Domain asymmetry of 2×1 and 1×2 terraces on strained Ge(001)

Bending a stepped (001) wafer widens one kind of terrace at the expense of the other. The derivation below links the width asymmetry to the bending strain and shows how it yields the anisotropy of the surface stress.

1. Premises and conventions

The crystal is a half-space. The axis x runs along [110] in the surface, y along [1̄10], and z points into the crystal, with z = 0 at the surface. Straight single-layer steps run parallel to y.

Surface atoms pair into dimers. On a 2×1 terrace the dimer bonds lie along x; on a 1×2 terrace they lie along y. The two kinds alternate and are related by a quarter turn, so without strain they have the same surface energy per area.

The surface stress is σ_b along the dimer bonds and σ_r perpendicular to them, along the dimer rows. Positive values mean tension. The stress anisotropy is

F = σ_b − σ_r, with F ≠ 0.

The terrace widths are

1×2: l(1 + p),  2×1: l(1 − p),  with −1 < p < 1.

Thus l is the mean width, 2l is the period, and p is the asymmetry. The mean width l is fixed, while the steps can move to minimise the energy with respect to p.

Further premises are:
• linear elasticity;
• surface stresses independent of strain;
• step formation energies independent of p and strain;
• no forces at a step other than those caused by the change in surface stress;
• no entropy of step wandering;
• a step core much narrower than either terrace.

All energies E are per period and per unit length of step.

2. Elastic response of the surface

First we need the displacement caused by a tangential force on the surface. Let u(x, z) and v(x, z) be the displacements along x and z. For a cubic crystal in these axes the stresses are

σ_xx = A ∂u/∂x + H ∂v/∂z
σ_zz = H ∂u/∂x + D ∂v/∂z
σ_xz = G (∂u/∂z + ∂v/∂x)

with

A = (C11 + C12)/2 + C44,  D = C11,  H = C12,  G = C44.

The expression for A follows from the elastic energy of a unit strain along [110]. In the cubic axes this strain has two normal components of 1/2 and an engineering shear of 1.

Let the applied force per area along x be q cos(kx), with k > 0. Try

u = U exp(−ksz) cos(kx),  v = V exp(−ksz) sin(kx).

Balance of forces along x and z gives

(Gs² − A)U − (H + G)sV = 0
(Ds² − G)V + (H + G)sU = 0.

A nonzero solution requires a vanishing determinant:

GDs⁴ − (AD − H² − 2HG)s² + AG = 0.  (1)

We use two distinct roots s₁ and s₂ with positive real parts, so that the fields decay into the crystal. They are either both real or complex conjugates, so s₁s₂ > 0. From (1),

s₁s₂ = √(A/D)
s₁² + s₂² = (AD − H² − 2HG)/(GD).

Hence

s₁ + s₂ = √[(AD − H² − 2HG)/(GD) + 2√(A/D)].  (2)

The first balance equation fixes V_j = U_j(Gs_j² − A)/[(H + G)s_j] for j = 1, 2. The surface carries no normal force, so σ_zz = 0 at z = 0. This gives

n₁U₁ + n₂U₂ = 0,  n_j = DGs_j² − (AD − H² − HG).

The outward normal points along −z, so the tangential force per area equals −σ_xz. Therefore

G k Σ_j (s_jU_j − V_j) = q.

With m_j = Hs_j² + A, each bracket is U_j m_j/[(H + G)s_j]. Equation (1) also turns n_j into −Gm_j/s_j².

Set U₁ = c n₂ and U₂ = −c n₁, which satisfies the normal condition. The tangential condition becomes

q(H + G)/(Gk) = c [n₂m₁/s₁ − n₁m₂/s₂] = c G m₁m₂ (s₂ − s₁)/(s₁²s₂²).

The surface amplitude is

U₁ + U₂ = c(n₂ − n₁) = c DG(s₂ − s₁)(s₂ + s₁).

Eliminate c and use s₁²s₂² = A/D:

U₁ + U₂ = (q/k) A(H + G)(s₁ + s₂)/(G m₁m₂).

The sum and product of the squared roots give

m₁m₂ = A(AD − H²)(H + G)/(GD).

The surface displacement is therefore

u(x, 0) = (M/k) q cos(kx),  M = D(s₁ + s₂)/(AD − H²).  (3)

M is the tangential surface compliance. A shift of the origin gives the same factor M/k for a force that varies as sin(kx).

3. Energy released by alternating stress

Let τ(x) be the xx component of the surface stress. It equals σ_r on 1×2 terraces and σ_b on 2×1 terraces. An additional surface displacement u changes the surface energy by

∫ τ (du/dx) dx = −∫ (dτ/dx) u dx

over one period, because the boundary terms cancel. The surface thus exerts the force density dτ/dx on the crystal.

The elastic energy stored in the crystal is half the work of this force at its final value. Adding the surface term gives

E_rel = −½ ∫ (dτ/dx) u dx.  (4)

Put x = 0 at the middle of a 1×2 terrace. Then τ is its mean plus a sum of τ_n cos(k_n x), with k_n = πn/l and

τ_n = −(2F/(πn)) sin[πn(1 + p)/2],  n = 1, 2, 3, …

The force harmonic is −k_nτ_n sin(k_n x). By (3), the displacement harmonic is −Mτ_n sin(k_n x). Since sin² integrates to l over a period, (4) becomes

E_rel = −(πM/2) Σ n τ_n².

Insert τ_n and use 2 sin²(α) = 1 − cos(2α):

E_rel = −(MF²/π) Σ [1 − cos(nθ)]/n,  θ = π(1 + p).

For perfectly sharp steps the sum of 1/n diverges. We therefore give each step a finite core by convolving τ with a normalised Lorentzian of half-width a/2. This multiplies τ_n by exp(−k_n a/2), and each energy term by rⁿ, where r = exp(−πa/l).

For 0 < r < 1, the series of −ln(1 − r exp(iθ)) and its real part give

Σ rⁿ/n = −ln(1 − r)
Σ rⁿ cos(nθ)/n = −½ ln(1 − 2r cos θ + r²).

Because cos θ = −cos(πp), the energy relative to equal terraces is

E_rel(p) − E_rel(0) = −(MF²/π) · ½ ln{[1 + 2r cos(πp) + r²]/(1 + r)²}.

The term containing ln(1 − r) has dropped out. For a narrow core, a/l → 0 and r → 1 at fixed p. The fraction then tends to [1 + cos(πp)]/2 = cos²(πp/2), so

E_rel(p) − E_rel(0) = −2C ln cos(πp/2),  C = MF²/(2π).  (5)

This energy is lowest at p = 0 and rises without bound as p approaches 1 or −1. It acts as a restoring force towards equal terraces.

4. Energy of the applied strain

Bending imposes the strains ε_xx and ε_yy at the surface. Their work against the surface stress is

l(1 + p)(σ_r ε_xx + σ_b ε_yy) + l(1 − p)(σ_b ε_xx + σ_r ε_yy)
= l(σ_b + σ_r)(ε_xx + ε_yy) − F e l p,

where

e = ε_xx − ε_yy.

The first term does not depend on p. For strain along x alone, e = ε_xx.

The bulk elastic energy could also contain a product of the bending stress and the relaxation strain of section 3. Integration by parts turns it into boundary terms, because the bending stress is itself in equilibrium. These terms vanish for three reasons: the bending stress exerts no traction on the free surface, the relaxation is periodic along x, and it decays with depth. The bending energy of the bulk is independent of p at fixed curvature.

5. Equilibrium asymmetry

The part of the energy that depends on p is

E(p) = −2C ln cos(πp/2) − F e l p.

Its first derivative is

dE/dp = πC tan(πp/2) − F e l.

The second derivative, (π²C/2)/cos²(πp/2), is positive. The single stationary point is therefore the minimum:

tan(πp/2) = F e l/(πC).  (6)

For F > 0, stretching along x widens the 1×2 terraces, whose dimer bonds lie across the stretch. Compression widens the 2×1 terraces.

C itself contains F². Inserting (5) into (6) gives

tan(πp/2) = 2 e l/(M F),  (7)

and, for a nonzero strain,

F = 2 e l/[M tan(πp/2)].  (8)

A larger magnitude of F makes the terraces respond less to a given strain. The driving term grows as F, but the restoring term grows as F². Once M is known, the strain and the two terrace widths determine both the size and the sign of F.

6. Numerical illustration: a bent Ge(001) wafer

The compiled elastic constants of germanium are C11 = 129 GPa, C12 = 48 GPa and C44 = 67 GPa (Råsander 2015, temperature not stated). They give A = 155.5 GPa. Equation (1) then has complex conjugate roots, with s₁ + s₂ = 1.87. From (3),

M = 0.0136 GPa⁻¹.

Take a wafer of assumed thickness t = 0.3 mm, bent to an assumed radius R = 0.5 m measured to its mid-plane. The stepped face is convex. The wafer curves along x and is held flat along y, so ε_yy = 0.

In pure bending the mid-plane keeps its length. A layer at distance t/2 outside it is longer by the factor (R + t/2)/R, which gives

e = t/(2R) = 3.00 × 10⁻⁴.

Let the assumed terrace widths in equilibrium be 46 nm for 1×2 and 14 nm for 2×1. Then

l = 30.0 nm
p = (difference of widths)/(sum of widths) = 0.533
tan(πp/2) = 1.11.

The slowest relaxation field decays over the depth 2l/[π(s₁ + s₂)] = 10.2 nm. This is less than a thousandth of the wafer thickness, consistent with treating the crystal as a half-space in section 2.

Equation (8) gives the stress anisotropy

F = 1.19 N/m,

and (5) gives C = 19.2 meV/nm. Because the widths are assumed, these two results belong to the model surface.

The plot below shows the asymmetry p from (7) against the strain difference e for the model value of F, half of it and twice it, with l = 30.0 nm and M = 0.0136 GPa⁻¹ held fixed. Each curve is steepest at e = 0 and flattens as the strain grows in either direction, because the restoring force rises without bound as one kind of terrace closes. At a given nonzero strain, the larger F leaves the terraces closer to equal widths.

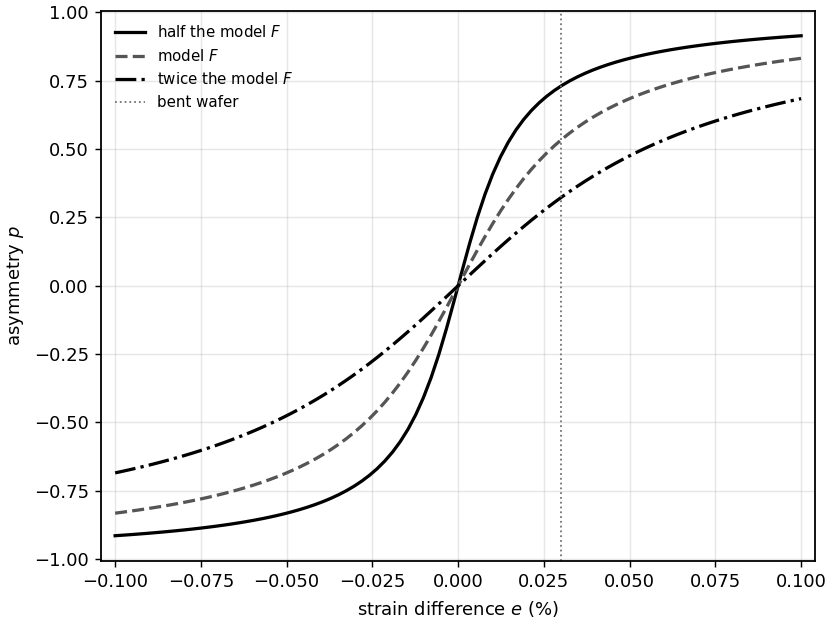

Equation (7) also supplies a second point for checking a measurement. Doubling the bending radius halves e and therefore halves tan(πp/2). The predicted asymmetry is then p = 0.323, with widths of 39.7 nm for 1×2 and 20.3 nm for 2×1.